# Interface roughness from fading reflectivity fringes

## Premises

During solid-phase epitaxial regrowth, an amorphous layer thins as its interface with the crystal moves toward the surface. Light of vacuum wavelength $\lambda$ arrives from vacuum at normal incidence. With depth $z$ measured downward, the wave entering the layer varies as $\exp[i(2\pi Nz/\lambda-\omega t)]$, where $N=n+i\kappa$ and $n>\kappa>0$. The crystal has index $N_c$.

1. The outer surface is flat. The interface lies at $z=d+h$, where $h$ has zero area mean and standard deviation $s$. The distribution of $h$ stays fixed as $d$ changes.
2. Slopes are gentle: each patch is taken to reflect like an infinite plane at its own depth, and step edges are ignored. The specular amplitude is the area average, written $\langle\cdots\rangle$.
3. The interface reflects weakly: terms are kept to first order in its reflection coefficient.

A round trip to depth $z$ multiplies the field by $e^{iqz}$, with

$$q=a+ib,\qquad a=\frac{4\pi n}{\lambda},\qquad b=\frac{4\pi\kappa}{\lambda}.$$

With the Fresnel coefficients $r_{01}=(1-N)/(1+N)$ and $r_{12}=(N-N_c)/(N+N_c)$, the Airy formula for one patch is

$$r=\frac{r_{01}+r_{12}e^{iqz}}{1+r_{01}r_{12}e^{iqz}}\approx r_{01}+(1-r_{01}^2)\,r_{12}\,e^{iqz}.$$

> **Predict.** When $r$ is averaged over the area, which factor carries the roughness?

The depth enters through $e^{iqz}=e^{iqd}e^{iqh}$, so the roughness sits in $F=\langle e^{iqh}\rangle$. To first order the reflectivity is

$$|\langle r\rangle|^2=|r_{01}|^2+A_0\,e^{-bd}\,C\cos(ad+\varphi+\arg F),$$

where $A_0e^{i\varphi}=2r_{01}^*(1-r_{01}^2)r_{12}$ with $A_0>0$, and $C=|F|$ is the contrast factor. The fringes have period $\lambda/2n$ in $d$, and $e^{-bd}$ is the absorption at the mean depth.

## The smallest model: two terraces

A single depth has no spread, so take two: half the area at $h=-s$ and half at $h=+s$.

> **Predict.** Can the two returning waves cancel? At fixed $n$, does absorption raise or lower $C$?

Adding the waves gives

$$F_1=\tfrac12\left(e^{-iqs}+e^{iqs}\right)=\cos as\,\cosh bs-i\sin as\,\sinh bs,$$

$$C_1^2=\cos^2as+\sinh^2bs.$$

The shallow terrace returns a wave of relative strength $e^{bs}$ and the deep one $e^{-bs}$. Unequal waves cannot cancel, and absorption raises $C_1$ through the $\sinh^2$ term. Expanding in $s$,

$$\ln C_1=-\tfrac12(a^2-b^2)s^2+O(s^4).$$

Two terraces thus produce the combination $n^2-\kappa^2$: the spread of phases lowers the contrast, and the spread of attenuations raises it.

## From two terraces to a Gaussian

Build the displacement from $M$ independent steps $\sigma_j=\pm1$, each sign equally likely:

$$h=\frac{s}{\sqrt M}\sum_{j=1}^{M}\sigma_j.$$

This interface has $M+1$ levels with binomial weights and variance $s^2$. All levels lie below the surface if $d>s\sqrt M$.

> **Predict.** How does $F_M$ follow from the two-terrace answer, and what survives at large $M$?

Averages of independent factors multiply, so

$$F_M=\cos^M\frac{qs}{\sqrt M},\qquad C_M=\left[\cos^2\frac{as}{\sqrt M}+\sinh^2\frac{bs}{\sqrt M}\right]^{M/2}.$$

From $\ln\cos x=-x^2/2-x^4/12+O(x^6)$,

$$\ln F_M=-\frac{q^2s^2}{2}-\frac{q^4s^4}{12M}+O(M^{-2}).$$

The first term survives. For comparison, average directly over a Gaussian extending over all real $h$. Completing the square gives the same limit:

$$F_G=\int_{-\infty}^{\infty}\frac{e^{-h^2/2s^2+iqh}}{\sqrt{2\pi}\,s}\,dh=e^{-q^2s^2/2}.$$

Since $q^2=a^2-b^2+2iab$, its modulus is the general statement

$$\boxed{C_G=\exp\left[-\frac{8\pi^2s^2(n^2-\kappa^2)}{\lambda^2}\right]}$$

Its phase, $-abs^2$, turns the fringe argument into $a(d-bs^2)+\varphi$: the interface appears shallower by $bs^2$.

The Gaussian includes a tail above the surface, $h<-d$. Integrating the modulus of the integrand there bounds its contribution, relative to $C_G$, by

$$\epsilon=\tfrac12\,e^{a^2s^2/2}\,\operatorname{erfc}\frac{d-bs^2}{\sqrt2\,s},$$

and we require $\epsilon\ll1$.

To obtain a roughness, divide the fringe amplitude by $A_0e^{-bd}$ to get $C$, then invert the boxed formula:

$$s_{\rm fit}=\frac{\lambda}{4\pi}\sqrt{\frac{-2\ln C}{n^2-\kappa^2}}.$$

## Numbers

Take $\lambda$ = 633 nm, $s$ = 15 nm and $d$ = 100 nm. For a model of amorphous Si on Si, assume $n$ = 4.5, $\kappa$ = 0.5 and a real $N_c$ = 3.9; the results belong to this model. Then $as$ = 1.34, $bs$ = 0.149 and $\epsilon$ = 8.8 × 10⁻¹¹.

> **Predict.** Here $\operatorname{Re}q^4=a^4-6a^2b^2+b^4$ is positive. Will a few-level interface look rougher or smoother than a Gaussian one of equal $s$?

The $1/M$ term lowers $\ln C_M$, which points to a rougher appearance. The closed forms confirm this for each case listed:

| Interface | Levels | Contrast $C$ | $s_{\rm fit}$ (nm) |
|---|---|---|---|
| $M=1$ | 2 | 0.273 | 18.1 |
| $M=2$ | 3 | 0.352 | 16.3 |
| $M=4$ | 5 | 0.384 | 15.6 |
| $M=16$ | 17 | 0.405 | 15.1 |
| Gaussian | continuum | 0.412 | 15 |

For the Gaussian interface, the fringe amplitude in reflectivity starts from $A_0$ = 0.0706. Absorption reduces it to 0.0262, and roughness reduces it further to 0.0108. The fringes have a period of 70.3 nm in depth and are displaced by 2.23 nm.

Two terraces and a Gaussian share the $s^2$ term of $\ln C$ and differ from order $s^4$ onward. Reading the two-terrace contrast with the Gaussian formula overestimates $s$ here by 21 percent, so converting a contrast into a roughness requires a premise about the depth distribution.

The roughness $s$ is varied in the plot of the contrast $C$ for the five interfaces of the table, with $\lambda$ = 633 nm, $n$ = 4.5 and $\kappa$ = 0.5 held fixed. The curves coincide at small $s$ and then separate, the few-level ones falling below the Gaussian. Near $as=\pi/2$, or $s$ = 17.6 nm, the two-terrace contrast passes through a minimum that absorption keeps above zero; it then climbs above the Gaussian curve, and beyond that crossing two terraces look smoother than a Gaussian interface of equal $s$.

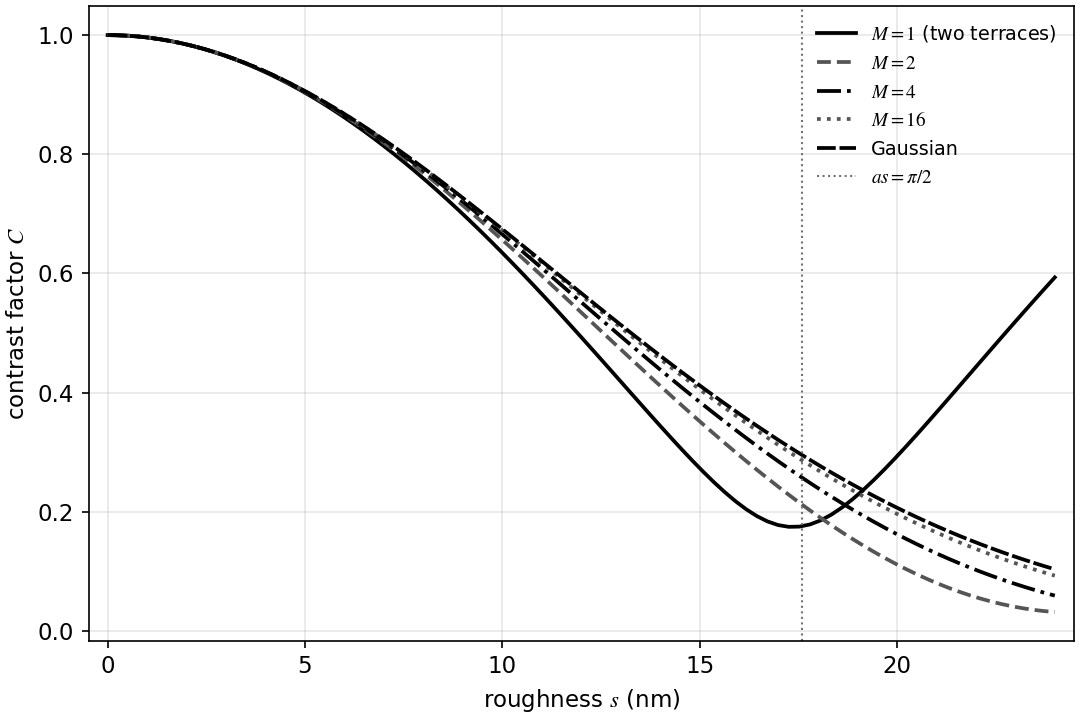

